# F atoms and NO consumption in the NO–F₂ reaction: solution key

## Problem

A closed, well-mixed vessel of fixed volume holds NO and F₂ in N₂ at $T$ = 500 K and $p$ = 50 Torr. The starting mole fractions are 0.001 for F₂ and 0.003 for NO, and there is no F or FNO at $t=0$. The model consists of two irreversible steps:

$$\mathrm{NO+F_2\rightarrow FNO+F},\qquad R_1=k_1[\mathrm{NO}][\mathrm{F_2}],$$

$$\mathrm{F+NO+M\rightarrow FNO+M},\qquad R_2=k_2M[\mathrm{F}][\mathrm{NO}].$$

Square brackets denote number densities, and $R_1$ and $R_2$ count reaction events per unit volume and time. There is no other loss of F, in the gas or at the wall. The temperature is held constant. The third-body density is held at the ideal-gas value $M=p/k_BT$, with every molecule counted as an equally efficient third body.

The rate coefficients are assumed model parameters: $k_1$ = 1.0 × 10⁻¹⁴ cm³ s⁻¹ and $k_2$ = 2.0 × 10⁻³¹ cm⁶ s⁻¹. Results that rest on them are results of this model.

Treat F as quasi-steady and find:

- **(a)** the F density at the starting composition, and its dependence on NO;
- **(b)** the rate of NO consumption at that composition;
- **(c)** the NO density left at the end, and the smallest starting ratio of NO to F₂ that converts all the fluorine to FNO;
- **(d)** the time in which F₂ falls to the fraction $x_t$ = 0.01 of its starting density.

**Notation.** A subscript 0 marks a starting value. Define

$$\rho=\frac{k_1}{k_2M},\qquad r=\frac{[\mathrm{NO}]_0}{[\mathrm{F_2}]_0},\qquad x=\frac{[\mathrm{F_2}]}{[\mathrm{F_2}]_0},\qquad \tau=k_1[\mathrm{F_2}]_0\,t .$$

The data give the following values.

| Quantity | Value |
|---|---|
| $M$ | 9.66 × 10¹⁷ cm⁻³ |
| $[\mathrm{F_2}]_0$ | 9.66 × 10¹⁴ cm⁻³ |
| $[\mathrm{NO}]_0$ | 2.90 × 10¹⁵ cm⁻³ |
| $k_2M$ | 1.93 × 10⁻¹³ cm³ s⁻¹ |
| $\rho$ | 0.0518 |
| $r$ | 3 |
| Time unit $1/(k_1[\mathrm{F_2}]_0)$ | 104 ms |

## 1. A wrong attempt

**This attempt is wrong. It contains one faulty line, and its answers to (b), (c) and (d) are incorrect.**

**Line 1.** F is made in the first step and removed in the second. Setting its net rate of change to zero gives $R_2=R_1$, so

$$[\mathrm{F}]=\frac{k_1[\mathrm{F_2}]}{k_2M}=\rho[\mathrm{F_2}].$$

At the starting composition this is 5.00 × 10¹³ cm⁻³.

**Line 2.** F₂ is removed in the first step, and FNO is made in both:

$$\frac{d[\mathrm{F_2}]}{dt}=-R_1,\qquad \frac{d[\mathrm{FNO}]}{dt}=R_1+R_2=2R_1 .$$

**Line 3.** "The first step determines the rate, and it takes one NO for each F₂." The attempt therefore writes

$$\frac{d[\mathrm{NO}]}{dt}=-k_1[\mathrm{NO}][\mathrm{F_2}]\qquad\text{(wrong)}.$$

Its answer to (b) is 2.80 × 10¹⁶ cm⁻³ s⁻¹.

**Line 4.** By lines 2 and 3, NO and F₂ fall by equal amounts:

$$[\mathrm{NO}]=[\mathrm{F_2}]_0\,(r-1+x)\qquad\text{(wrong)}.$$

At $x=0$ this leaves 1.93 × 10¹⁵ cm⁻³ of NO. The attempt also concludes that $r=1$ suffices to convert all the fluorine.

**Line 5.** Inserting line 4 in the F₂ equation gives $dx/d\tau=-x(r-1+x)$. Integration from $x=1$ gives

$$\tau_{\mathrm w}=\frac{1}{r-1}\ln\frac{r-1+x_t}{r\,x_t}\qquad\text{(wrong)}.$$

The attempt's answer to (d) is $\tau_{\mathrm w}$ = 2.10, or $t_{\mathrm w}$ = 218 ms.

## 2. The symptom: nitrogen is created

N₂ takes part as a third body and is not changed. Each step turns one NO into one FNO, so the sum $[\mathrm{NO}]+[\mathrm{FNO}]$ must stay at $[\mathrm{NO}]_0$. Adding the rates of lines 2 and 3 gives instead

$$\frac{d}{dt}\bigl([\mathrm{NO}]+[\mathrm{FNO}]\bigr)=-R_1+2R_1=R_1>0 .$$

The attempt creates one nitrogen atom for each F₂ molecule consumed.

The end state shows the same defect. Line 2 gives a final FNO density of $2[\mathrm{F_2}]_0$, and line 4 leaves $(r-1)[\mathrm{F_2}]_0$ of NO. Their sum is $(r+1)[\mathrm{F_2}]_0$, or 3.86 × 10¹⁵ cm⁻³, whereas the vessel was charged with 2.90 × 10¹⁵ cm⁻³ of NO. The surplus is 33.3 %. At the claimed minimum charge $r=1$, the attempt would make two FNO molecules from each NO molecule supplied.

The fluorine balance does not expose the fault, because line 2 satisfies

$$2\frac{d[\mathrm{F_2}]}{dt}+\frac{d[\mathrm{FNO}]}{dt}=0,$$

as it must when F is quasi-steady. Lowering the FNO production to $R_1$ is no repair: it would restore the nitrogen balance, but one of the two atoms of each F₂ consumed would then disappear. With the F₂ rate fixed at $-R_1$, the fluorine balance fixes the FNO rate at $2R_1$, and the nitrogen balance then points to the NO equation.

## 3. The faulty line

**Line 3 is the faulty line.** It counts one NO per F₂ molecule and omits the NO that captures the F atom. NO is a reactant in both steps, so its equation is

$$\frac{d[\mathrm{NO}]}{dt}=-R_1-R_2 .$$

Line 1 has already set $R_2=R_1$. The omitted term is therefore as large as the term that was kept. A low F density does not make $R_2$ small, since the factor $\rho$ in $[\mathrm{F}]=\rho[\mathrm{F_2}]$ is cancelled by the factor $1/\rho$ in the capture coefficient $k_2M=k_1/\rho$.

The first step fixes how often the two-step sequence runs. The number of NO molecules used in each run follows from the sum of the steps,

$$\mathrm{2\,NO+F_2\rightarrow 2\,FNO}.$$

Lines 1 and 2 stand. Lines 4 and 5 inherit the fault from line 3.

## 4. The mended derivation

### Rate equations and balance

The four rate equations of the model are

$$\frac{d[\mathrm{F_2}]}{dt}=-R_1,\qquad \frac{d[\mathrm{F}]}{dt}=R_1-R_2, \tag{1}$$

$$\frac{d[\mathrm{NO}]}{dt}=-R_1-R_2,\qquad \frac{d[\mathrm{FNO}]}{dt}=R_1+R_2. \tag{2}$$

They conserve both $[\mathrm{NO}]+[\mathrm{FNO}]$ and $2[\mathrm{F_2}]+[\mathrm{F}]+[\mathrm{FNO}]$. Subtracting one balance from the other and using the starting values gives

$$[\mathrm{NO}]=[\mathrm{NO}]_0-2\bigl([\mathrm{F_2}]_0-[\mathrm{F_2}]\bigr)+[\mathrm{F}]. \tag{3}$$

Equation (3) does not use the quasi-steady assumption.

### (a) The F density

The F equation factorises:

$$\frac{d[\mathrm{F}]}{dt}=[\mathrm{NO}]\bigl(k_1[\mathrm{F_2}]-k_2M[\mathrm{F}]\bigr).$$

F relaxes towards the zero of the bracket at the rate $k_2M[\mathrm{NO}]$, while F₂ decays at the rate $k_1[\mathrm{NO}]$. The ratio of the second rate to the first is $\rho$. The premises of the quasi-steady treatment are thus $\rho\ll1$, $[\mathrm{NO}]>0$, and a time long compared with the relaxation time $1/(k_2M[\mathrm{NO}])$, which is 1.79 ms at the starting composition. Setting the bracket to zero gives

$$\boxed{[\mathrm{F}]=\frac{k_1[\mathrm{F_2}]}{k_2M}} \tag{4}$$

NO has cancelled because the source and the sink of F are both first order in NO. At a given F₂ density, doubling NO doubles both rates and halves the relaxation time, and it leaves the F density unchanged. At the starting composition, (4) gives **5.00 × 10¹³ cm⁻³**.

### (b) The NO consumption

Inserting (4) in $R_2$ gives $R_2=k_1[\mathrm{NO}][\mathrm{F_2}]=R_1$, and (2) becomes

$$\boxed{-\frac{d[\mathrm{NO}]}{dt}=2k_1[\mathrm{NO}][\mathrm{F_2}]} \tag{5}$$

NO is now lost at the rate at which FNO is made, so the nitrogen balance closes. The coefficient $k_2M$ sets the F density in (4) but drops out of (5). At the starting composition the rate is **5.59 × 10¹⁶ cm⁻³ s⁻¹**.

### (c) The NO left and the smallest charge

When all the fluorine is in FNO, both $[\mathrm{F_2}]$ and $[\mathrm{F}]$ vanish, and (3) gives

$$[\mathrm{NO}]_\infty=(r-2)[\mathrm{F_2}]_0 .$$

For the given charge this is **9.66 × 10¹⁴ cm⁻³**. A density cannot be negative, so complete conversion requires **$r\ge2$**. Part (d) shows that $x$ tends to zero for every such charge.

### (d) The removal time

By (1) and (5), NO falls twice as fast as F₂, so that $[\mathrm{NO}]=[\mathrm{F_2}]_0(r-2+2x)$. This is (3) without the term $[\mathrm{F}]$. The F₂ equation becomes

$$\frac{dx}{d\tau}=-x\,(r-2+2x). \tag{6}$$

For $r>2$, use the partial fractions

$$\frac{1}{x(r-2+2x)}=\frac{1}{r-2}\left(\frac1x-\frac{2}{r-2+2x}\right).$$

Integration from $x=1$ gives the time and, on inversion, the decay law:

$$\tau=\frac{1}{r-2}\ln\frac{r-2+2x}{r\,x},\qquad x=\frac{r-2}{r\,e^{(r-2)\tau}-2}. \tag{7}$$

For $r=2$, the solution of (6) is $x=1/(1+2\tau)$, which also tends to zero.

With the given charge and $x=x_t$, (7) yields $\tau$ = 3.53, or $t$ = **365 ms**.

### Check of the quasi-steady step

The F density can be found without the quasi-steady assumption. Put $y=[\mathrm{F}]/[\mathrm{F_2}]_0$ and divide the F equation in (1) by the F₂ equation. As long as NO is present it cancels, leaving

$$\frac{dy}{dx}=\frac{y}{\rho x}-1,\qquad y(1)=0 .$$

For $0<\rho<1$, the integrating factor $x^{-1/\rho}$ gives

$$y=\frac{\rho}{1-\rho}\left(x-x^{1/\rho}\right). \tag{8}$$

Equation (8) contains no $r$. At a given degree of F₂ conversion, the F density is therefore independent of NO during the initial build-up as well. The NO charge determines whether and when that conversion is reached.

The number of NO molecules consumed per F₂ molecule at any instant is

$$1+\frac{R_2}{R_1}=1+\frac{y}{\rho x}=1+\frac{1-x^{(1-\rho)/\rho}}{1-\rho}.$$

It starts at 1, since no F is present at $t=0$. It passes through 2 at the maximum of the F density, where $x=\rho^{\rho/(1-\rho)}$ = 0.851 and $[\mathrm{F}]$ = 4.25 × 10¹³ cm⁻³. As $x\to0$ it approaches $2+\rho/(1-\rho)$ = 2.05, and the F density approaches $1/(1-\rho)$ times the value in (4). For fixed $0<x<1$, (4) and (5) are recovered as $\rho\to0$.

Keeping $[\mathrm{F}]$ in (3) gives the removal time of the full model:

$$\tau_{\mathrm{full}}=\int_{x_t}^{1}\frac{dx}{x\,\bigl(r-2+2x+y(x)\bigr)}. \tag{9}$$

Since $y\ge0$, this is shorter than the time from (7). Numerical integration with (8) gives $t_{\mathrm{full}}$ = 363 ms, which the quasi-steady answer exceeds by 0.49 %. The same integral, with its lower limit at the F maximum, places that maximum at 5.82 ms.

## 5. Size of the error

The table compares the wrong attempt with the mended quasi-steady solution at 500 K and 50 Torr.

| Quantity | Wrong attempt | Mended | Wrong ÷ mended |
|---|---|---|---|
| F density at the starting composition (cm⁻³) | 5.00 × 10¹³ | 5.00 × 10¹³ | 1 |
| NO consumption at the starting composition (cm⁻³ s⁻¹) | 2.80 × 10¹⁶ | 5.59 × 10¹⁶ | 1/2 |
| NO left at the end (cm⁻³) | 1.93 × 10¹⁵ | 9.66 × 10¹⁴ | 2 |
| Smallest ratio $r$ for complete conversion | 1 | 2 | 1/2 |
| Time to reach $x_t$ (ms) | 218 | 365 | 0.596 |
| Fraction of F₂ left at $t_{\mathrm w}$ | 0.0100 | 0.0443 | 0.226 |

The slip leaves the relation between F and F₂ intact, so a correct answer to (a) is no evidence that the NO count is right. It halves the NO consumption at a given composition and overstates the final NO density by $[\mathrm{F_2}]_0$. The ratios in the last column depend at most on $r$ and $x_t$, and are independent of the assumed rate coefficients.

The wrong and the mended F₂ decay curves start with the same slope and then separate, because the late decay rate is $(r-1)k_1[\mathrm{F_2}]_0$ in the attempt but only $(r-2)k_1[\mathrm{F_2}]_0$ in (7). The figure shows $x$ on a logarithmic scale against time for the given charge, $r$ = 3, at 500 K and 50 Torr with the assumed rate coefficients. The wrong curve reaches $x_t$ = 0.01 at 218 ms, whereas the mended curve does so only at 365 ms.

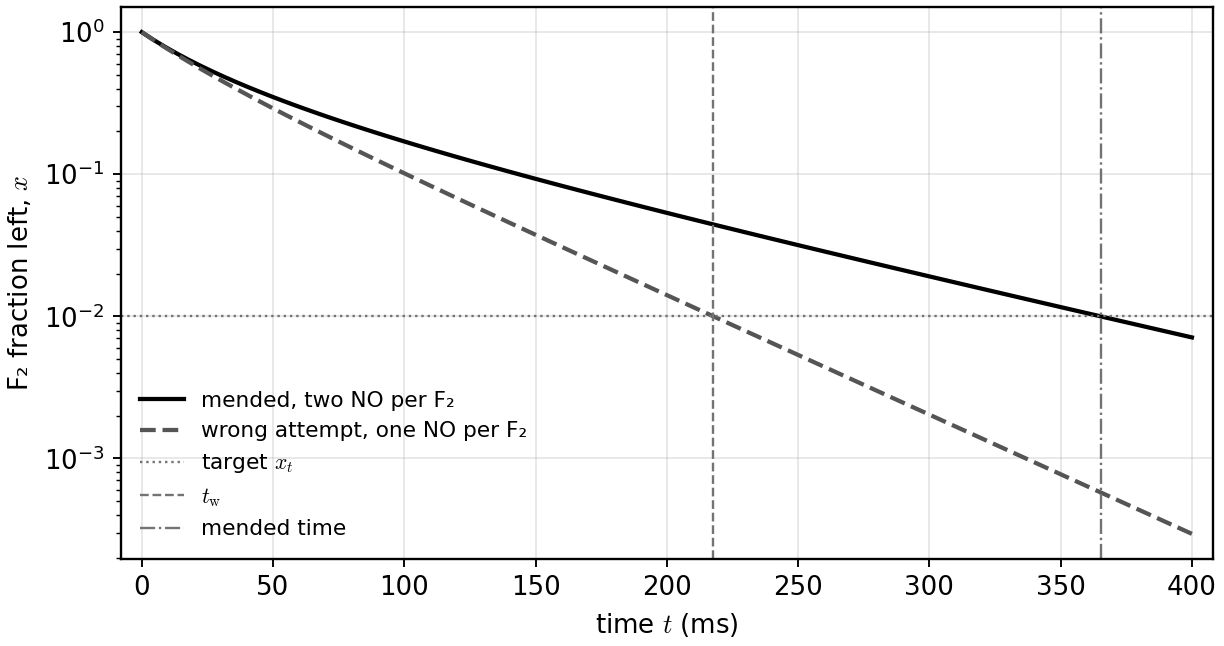

Because the attempt keeps too much NO in the gas, it removes F₂ too quickly. Its removal time is 40.4 % too short, against the 0.49 % by which the quasi-steady step lengthens it. If the reaction is stopped at $t_{\mathrm w}$, (7) leaves 4.43 times the intended F₂ density. By (4), the F density at that moment is larger than the attempt predicts by the same factor: 2.22 × 10¹² cm⁻³ instead of 5.00 × 10¹¹ cm⁻³.

A longer reaction time cannot make up for the error in the NO charge. With the attempt's minimum charge $r=1$, equation (3) and $[\mathrm{NO}]\ge0$ give

$$2[\mathrm{F_2}]+[\mathrm{F}]\ge[\mathrm{F_2}]_0$$

at all times. Of the $2[\mathrm{F_2}]_0$ fluorine atoms charged per unit volume, at least half remain as F₂ or F, where the wrong attempt predicts complete conversion to FNO.